Suppose you are choosing a pump for a 60 L sputtering chamber. After argon shut-off, it must fall from $3.0\times10^{-3}$ to $1.2\times10^{-7}$ Torr within 2 s, even if the residual gas load $Q$ is twice today's $2\times10^{-5}$ Torr L/s. The curves come from a gas balance with constant pumping speed $S$ and constant $Q$, using round values typical of a small unbaked system.

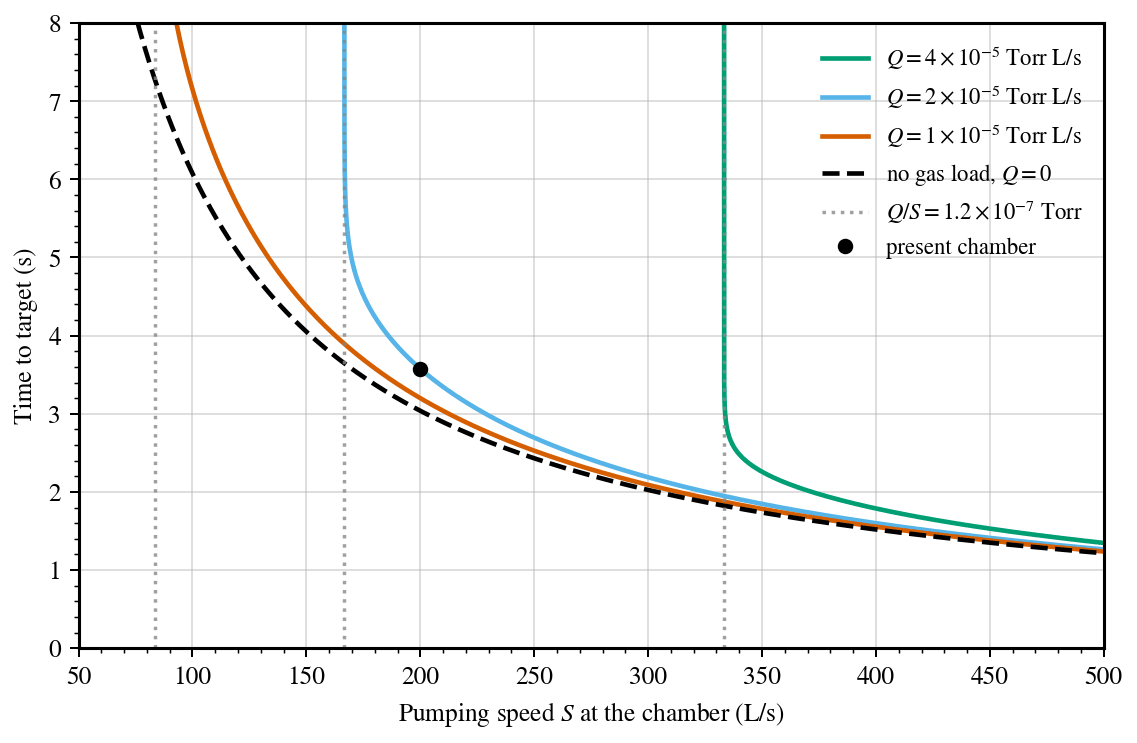

**1. Find the wall.** Each dotted line marks the speed $S_{\min}$ at which the pressure floor $Q/S$ equals the target. To its left, the target is never reached at that load. The black dot lies left of the teal curve's wall, so the present pump fails outright if the load doubles.

**2. Read load headroom horizontally.** Since $S_{\min}\propto Q$, the ratio $S/S_{\min}$ is the factor by which the load can grow before the target is lost, however long you wait. For the black dot on the light blue curve, $200/167\approx1.2$, a headroom of 20%.

**3. Apply the time limit.** Follow the 2 s line to the teal curve and read the speed below. That is the minimum for this specification. It has no margin: the wall is still some way left, but any further load pushes the time past 2 s. Relaxing the limit to 3 s lowers the speed by only about a tenth, but puts you practically on the wall.

**4. Choose.** Move right from the 2 s crossing to the next labelled grid line, where the teal curve gives about 1.8 s. By the gas balance, the load can now exceed the doubled value by 15% before the time reaches 2 s.

**5. Spend the remaining 0.2 s carefully.** A pump that starts at half speed at $3\times10^{-3}$ Torr and recovers as $S/(1+p/p_h)$, with $p$ the pressure and $p_h=3\times10^{-3}$ Torr, adds about $V/S=0.15$ s, where $V$ is the chamber volume. That still fits, but halves the 15% margin and leaves little for argon draining from the supply line, so put the shut-off valve close to the chamber. Specify the chosen speed at the chamber, after valve and duct losses.